Dear colleague,

A pause in growth lets dopant escape from the surface, but it cannot remove what the cap has already buried. Here is a worked problem that puts numbers on both parts for your two-step run.

PROBLEM

You grow nominally undoped silicon at 950 °C on a phosphorus-doped substrate. You stop at a cap thickness w = 0.1 µm, purge without growth for tₚ = 30 s at the same temperature, and then resume under the original conditions. Let x be the height above the original substrate surface, and let t = 0 mark the start of growth. Without the pause, the film would contain the autodoping tail C(x) = C₀ exp(−x/L).

I assume the following round parameters at this temperature, so the numerical results belong to this model:

Initial tail concentration: C₀ = 10¹⁷ cm⁻³
Decay length of the tail: L = 0.15 µm
Growth rate: v = 10 nm/s
Escape time from the surface reservoir: τ = 20 s
Substrate doping, for part (d): Cₛ = 10¹⁹ cm⁻³
Diffusivity in the solid, for part (d): D = 10⁻¹⁵ cm²/s

My premises are these.

1. The tail comes from a laterally uniform reservoir of phosphorus on the surface, holding N atoms per unit area.

2. Atoms escape to the gas at the rate N/τ per unit area and do not return. The time τ is the same during growth and purge.

3. Growth buries the concentration C = kN, where the constant k is an inverse length. Buried atoms stay where they are.

4. The cap seals the source: nothing refills the reservoir after t = 0.

5. The dose is the integral of C over the whole film, cap included, with the final thickness taken to infinity. Phosphorus that diffuses from the substrate into the film without passing through the reservoir is not counted.

Find (a) the dose without a purge and the initial content of the reservoir; (b) the dose with the purge; (c) the lowest dose that purging can approach, and the conditions for halving the dose; (d) a bound on the extra dose if premise 4 is relaxed to let substrate atoms diffuse through the cap.

SOLUTION

(a) Uninterrupted growth

In a time dt the film thickens by v dt and buries kNv dt atoms per unit area. Adding the escape to the gas gives

dN/dt = −(kv + 1/τ)N.

With x = vt, the solution is N = N₀ exp(−x/L). Then C = kN is the stated tail, with

C₀ = kN₀ and 1/L = k + 1/(vτ).

A positive k requires L < vτ. Our data satisfy this, since vτ = 200 nm and L = 150 nm. We obtain

k = 1/(150 nm) − 1/(200 nm) = 1.67 × 10⁴ cm⁻¹,

N₀ = C₀/k = (10¹⁷ cm⁻³)/(1.67 × 10⁴ cm⁻¹) = 6.00 × 10¹² cm⁻².

Integrating the tail from zero to infinity gives the reference dose

Q₀ = C₀L = (10¹⁷ cm⁻³)(1.50 × 10⁻⁵ cm) = 1.50 × 10¹² cm⁻².

Uninterrupted growth thus buries the fraction Q₀/N₀ = kL = 0.250 of the reservoir, and the rest escapes.

(b) Cap, purge and resumed growth

The cap grows just as in part (a), so it contains

Q₁ = C₀L[1 − exp(−w/L)]

and leaves N₀ exp(−w/L) in the reservoir. During the purge there is no burial, so dN/dt = −N/τ and the reservoir shrinks by the factor exp(−tₚ/τ) while the thickness stays fixed. When growth resumes, k, v and τ have their earlier values, and so does L. For x > w, therefore,

C(x) = kN₀ exp(−w/L) exp(−tₚ/τ) exp[−(x − w)/L] = C₀ exp(−tₚ/τ) exp(−x/L).

Integration from w to infinity gives the dose above the cap,

Q₂ = C₀L exp(−w/L) exp(−tₚ/τ).

The sum Q = Q₁ + Q₂ is the formula we need:

Q = C₀L{1 − exp(−w/L)[1 − exp(−tₚ/τ)]}.

The fractional saving is a product of two factors: exp(−w/L) is the share of the tail still unburied when you stop, and 1 − exp(−tₚ/τ) is the share of the reservoir that the purge removes. With our data,

w/L = (0.1 µm)/(0.15 µm) = 0.667, so exp(−w/L) = 0.513,

tₚ/τ = (30 s)/(20 s) = 1.50, so exp(−tₚ/τ) = 0.223,

Q = (1.50 × 10¹² cm⁻²)(1 − 0.513 × 0.777) = 9.02 × 10¹¹ cm⁻².

The purge lowers the total dose by 39.9 %. Of what remains, Q₁ = 7.30 × 10¹¹ cm⁻² lies in the cap and Q₂ = 1.72 × 10¹¹ cm⁻² lies above it. The dose above the cap, taken alone, falls by 77.7 %.

You can check the result by counting atoms. The purge removes

ΔN = N₀ exp(−w/L)[1 − exp(−tₚ/τ)] = 2.39 × 10¹² cm⁻²

from the surface. The fraction kL of these atoms would have been buried, which amounts to 5.98 × 10¹¹ cm⁻² and equals Q₀ − Q.

In the as-grown profile, the purge leaves a downward step at x = w, from C₋ = 5.13 × 10¹⁶ cm⁻³ to C₊ = 1.15 × 10¹⁶ cm⁻³. The step gives you the escape time through τ = tₚ/ln(C₋/C₊), while the slope of ln C on either side gives −1/L. The decay time during growth, L/v = 15 s, is shorter than τ because it includes burial. Putting it in place of τ would underestimate the dose, giving 8.34 × 10¹¹ cm⁻².

(c) The limit of purging

As tₚ tends to infinity, Q₂ vanishes and Q falls to Q₁, which is 48.7 % of Q₀. To halve the dose you need

exp(−w/L)[1 − exp(−tₚ/τ)] = 1/2.

For a finite purge the bracket is less than 1, so a solution requires

w < L ln 2 = 104 nm.

Your cap meets this condition. Solving for the purge time at your cap thickness gives

tₚ = −τ ln[1 − exp(w/L)/2] = −(20 s) ln(0.0261) = 72.9 s.

If you keep the 30 s purge instead, the cap must be thinned to

w = L ln{2[1 − exp(−tₚ/τ)]} = (150 nm) ln(1.55) = 66.1 nm.

The dose falls quickly at first and then levels off at what the cap has already buried, as the plot of Q/Q₀ against purge time shows for three cap thicknesses, with L = 150 nm and τ = 20 s held fixed. The 66.1 nm cap reaches half the dose after 30 s, while your 100 nm cap needs 72.9 s because its limit lies only just below one half. A cap twice as thick as yours never gets there: it keeps at least 73.6 % of Q₀ however long you purge.

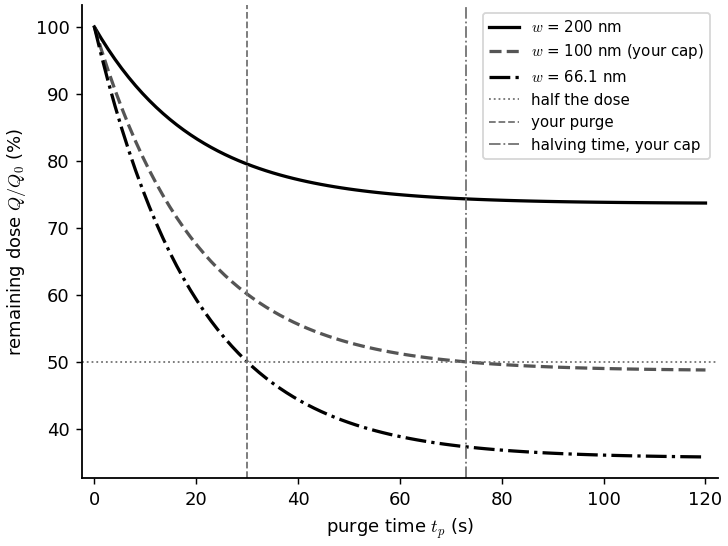

(d) How well the cap seals

Now let the atoms of a semi-infinite, uniformly doped substrate diffuse with constant D. To obtain an upper bound, let every one that reaches the surface join the reservoir.

The surface arrives at x = w at the time w/v, waits there until t₁ = w/v + tₚ = 40 s, and then advances again at the speed v. It therefore never lies below an imaginary plane that starts at x = 0 and rises at the steady speed

u = w/t₁ = 2.50 nm/s,

which is less than v. A substrate atom cannot reach the surface without reaching this plane.

The depth z of an atom below the plane performs a random walk with diffusivity D and drift +u. The probability p(z) that it ever reaches the plane obeys the stationary backward diffusion equation

D p″ + u p′ = 0, with p(0) = 1 and p(∞) = 0,

whose solution is p = exp(−uz/D). Integrating Cₛp over all starting depths bounds the number of atoms per unit area that reach the reservoir by

CₛD/u = (10¹⁹ cm⁻³)(10⁻¹⁵ cm²/s)/(2.50 × 10⁻⁷ cm/s) = 4.00 × 10¹⁰ cm⁻².

An atom in the reservoir is buried with probability kL under uninterrupted growth, and a pause cannot raise that probability. Since 1/u = 1/v + tₚ/w, the extra dose δQ obeys

δQ ≤ kL CₛD(1/v + tₚ/w) = 1.00 × 10¹⁰ cm⁻².

This bound grows as the cap is thinned. For the 66.1 nm cap of part (c) it is 1.38 × 10¹⁰ cm⁻², or 1.85 % of the halved dose. For your 0.1 µm cap and 30 s purge, the model dose falls from 1.50 × 10¹² cm⁻² to 9.02 × 10¹¹ cm⁻², and leakage through the cap can raise the latter by at most 1.11 %.